Office hours: how fast does the discrete Berry phase converge?

Student: My polarisation code multiplies overlap determinants on N points along c. The eigenvectors carry random phases. Why should the answer mean anything?

Lecturer: Let us fix the premises. Hold the in-plane wave vector fixed and put x = kc, so one period along c is 0 ≤ x ≤ 2π. The M occupied cell-periodic states span a space with projector P(x). I assume an insulator in which P is a smooth function of x. Bloch's theorem gives P(x+2π) = W P(x) W†, with W = exp(−2πiz/c).

Take x_j = jh with h = 2π/N, and collect any orthonormal occupied basis at x_j in a row u_j = (u_j1, …, u_jM). The end point is not diagonalised afresh: u_N = W u_0. Define

S_j = ⟨u_j|u_(j+1)⟩, an M×M matrix,
φ_N = −Im ln ∏ det S_j, with j = 0, …, N−1, modulo 2π.

N is large enough that no determinant vanishes. Now scramble the bases: u_j → u_j U_j, with U_j unitary. What happens?

Student: S_j → U_j† S_j U_(j+1). The determinant gains (det U_j)* det U_(j+1). In the product each interior factor meets its conjugate. The ends leave (det U_0)* det U_N.

Lecturer: And u_N = W u_0 forces U_N = U_0, so the product is unchanged. That is gauge invariance.

Student: Fine, but you replace a derivative by a forward difference. That costs order h, so I expect an error of order 1/N.

Lecturer: Since the gauge is free, choose one in which the first-order term is absent. A prime means d/dx. Let v(x) solve

v′ = [P′, P] v, with v(0) an orthonormal occupied basis.

The commutator is anti-Hermitian, so v stays orthonormal.

Student: Does it stay occupied?

Lecturer: Differentiate P² = P: P′P + PP′ = P′. Hence (1−P)P′ = P′P and PP′P = 0. For w = (1−P)v,

w′ = −P′v + (1−P)[P′, P]v = −P′v + P′Pv = −P′w.

This is linear and w(0) = 0, so w = 0 throughout. Thus Pv = v, and ⟨v|v′⟩ = 0 because PP′P = 0.

Student: But v need not close on itself.

Lecturer: It closes up to a unitary matrix Ω: v(x+2π) = W v(x) Ω, by uniqueness of the solution. Write Ω = exp(iX) with X Hermitian. Then u(x) = v(x) exp(−ixX/2π) is smooth and obeys u(x+2π) = W u(x). The continuum Berry phase is

φ = ∫₀^2π i tr⟨u|u′⟩ dx = tr X, modulo 2π.

Now evaluate φ_N with v. The last point must be W v(0) = v(2π)Ω†, so the product contains det Ω† = exp(−i tr X). Therefore

φ_N = φ − Σ Im ln det⟨v(x_j)|v(x_(j+1))⟩, modulo 2π.

The whole continuum phase sits in the closure. The sum is the error.

Student: Then show me how small each term is.

Lecturer: Centre it on the midpoint. Let S(x,h) = ⟨v(x−h/2)|v(x+h/2)⟩ and F = Im ln det S, with F = 0 at h = 0. Since S(x,−h) = S(x,h)†, F is odd in h. So we need the h and h³ terms, and the remainder is O(h⁵). It is uniform in x, because F is smooth and 2π-periodic in x.

Put a = h/2 and Y = ⟨v′|v″⟩. Differentiating ⟨v|v′⟩ = 0 gives

⟨v|v″⟩ = −⟨v′|v′⟩,
⟨v|v‴⟩ = −2Y − Y†.

The Taylor series of S has these terms:

order a: ⟨v|v′⟩ − ⟨v′|v⟩ = 0;
order a²: ½⟨v|v″⟩ + ½⟨v″|v⟩ − ⟨v′|v′⟩ = −2⟨v′|v′⟩;
order a³: (⟨v|v‴⟩ − ⟨v‴|v⟩)/6 + (Y† − Y)/2 = (Y† − Y)/6 + (Y† − Y)/2 = (2/3)(Y† − Y).

Student: The logarithm also has squares of these.

Lecturer: ln det S = tr(S−1) − ½ tr(S−1)² + …, and S−1 starts at a², so the squares start at a⁴. The a² term has a real trace. With tr(Y† − Y) = −2i Im tr Y and a³ = h³/8,

F = −(h³/6) C(x) + O(h⁵), C = Im tr Y.

In terms of the projector, v′ = P′v and v″ = P″v + P′P′v. The second piece contributes Tr(P P′P′P′), which vanishes because P′ exchanges occupied and empty states. So

C = Im Tr(P P′ P″),

which contains no gauge choice. Sum over the N midpoints. C is smooth, so h Σ C = ∫C dx + O(h²), and

φ_N = φ + (h²/6) ∫₀^2π C dx + O(h⁴), h = 2π/N, modulo 2π.

The difference is of order 1/N². If the integral vanishes, it is of order 1/N⁴ or smaller.

Student: InN has a small gap. Surely the coefficient explodes as the gap closes?

Lecturer: Test that on a model: a polar two-site chain along c with a small gap. It stands in for the setting, and its numbers are the model's, not InN's. The sites lie at 0 and c/2, with energies +Δ and −Δ and alternating hoppings t₁ > t₂ > 0. With T = t₁+t₂, δ = t₁−t₂ and y = x/2,

H = [[Δ, f], [f*, −Δ]], f = T cos y + iδ sin y,
energies ±D, D² = T² cos²y + δ² sin²y + Δ².

Write H = d·σ, with d = (T cos y, −δ sin y, Δ). The lower band has P = (1 + n·σ)/2, n = −d/D. The Pauli trace gives C = ¼ n·(n′×n″) = −d·(d′×d″)/(4D³). Here d′×d″ has z component −Tδ/8, and its other components vanish. Hence

C = ΔTδ/(32D³).

Let A² = T²+Δ² and B² = δ²+Δ². The smallest D is B, at x = π, so the gap is 2B.

Student: And the integral of 1/D³?

Lecturer: Set m = 1 − B²/A² and q = √(1 − m sin²y). Shifting y by π/2 where needed leaves integrals over a full period unchanged, and D = Aq. Differentiation gives

m d(sin y cos y/q)/dy = q − (1−m)/q³.

Integrate from 0 to π/2: the left side vanishes, so ∫dy/q³ = E(m)/(1−m), with E(m) = ∫q dy the complete elliptic integral. Four such quarters, counted in x, give ∫₀^2π dx/D³ = 4E(m)/(AB²). Therefore

N²(φ_N − φ) → K = π²ΔTδ E(m)/(12AB²).

Now T < A, Δδ ≤ B²/2 and E(m) ≤ π/2, so K < π³/48 for Δ > 0, whatever the gap. This bounds the leading coefficient; it does not bound the O(1/N⁴) term.

The plot below shows K against Δ for three values of δ, with an assumed hopping t₁ = 1.1 eV held fixed. Each curve peaks near Δ = δ, and the peak keeps nearly the same height as δ, and with it the gap 2B at the peak, becomes smaller.

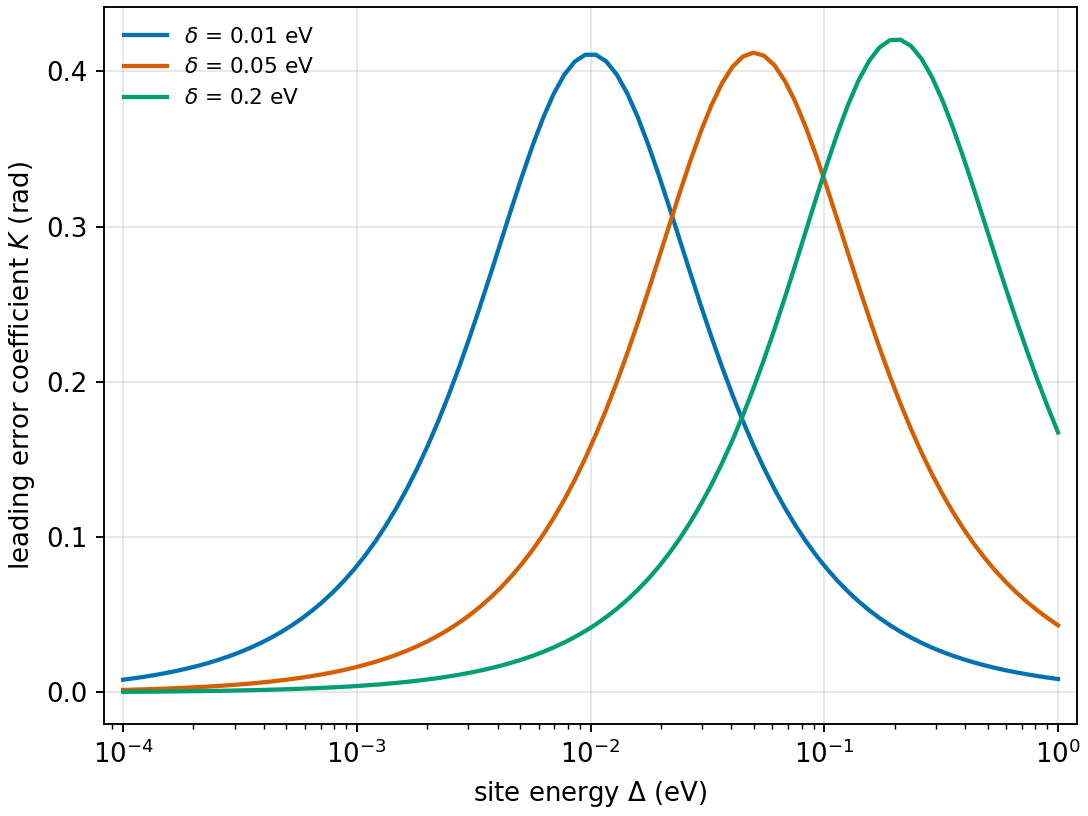

Student: Give me numbers that do not use your expansion.

Lecturer: The occupied vector is proportional to (−f, D+Δ). Here W = diag(1, −1), and this vector obeys u(x+2π) = −W u(x), so closure adds π to the phase. With y_j = πj/N,

φ_N = π − Σ arctan[Tδ sin(π/N)/R_j],
R_j = T² cos y_j cos y_(j+1) + δ² sin y_j sin y_(j+1) + (D_j+Δ)(D_(j+1)+Δ).

R_j is positive, because D_j D_(j+1) is at least |f_j f_(j+1)|. Letting N → ∞,

φ = π − ∫₀^2π Tδ/[4D(D+Δ)] dx.

For polarisation, take identical chains, each with two electrons of opposite spin and cross-section a_c. An electron's centre is at cφ/2π and its charge is −e, so the electronic part along +c is P_el = −eφ/(πa_c), modulo 2e/a_c.

Assumed parameters: t₁ = 1.1 eV, t₂ = 0.9 eV, Δ = 0.3 eV, a_c = 0.1 nm². The gap is 0.721 eV, the continuum phase is φ = 2.57302 rad, and K = 0.3911.

N; φ_N in rad; N²(φ_N − φ); error of P_el in C/m²
20; 2.57399; 0.3908; −4.98 × 10⁻⁴
40; 2.57326; 0.3912; −1.25 × 10⁻⁴
80; 2.57308; 0.3911; −3.12 × 10⁻⁵

Student: From the first row to the second, N doubles and the error shrinks by a factor of 3.996. A 1/N law would have given 2.

Lecturer: And the last scaled error agrees with K to within one per cent, so both the power and the coefficient are confirmed for this chain.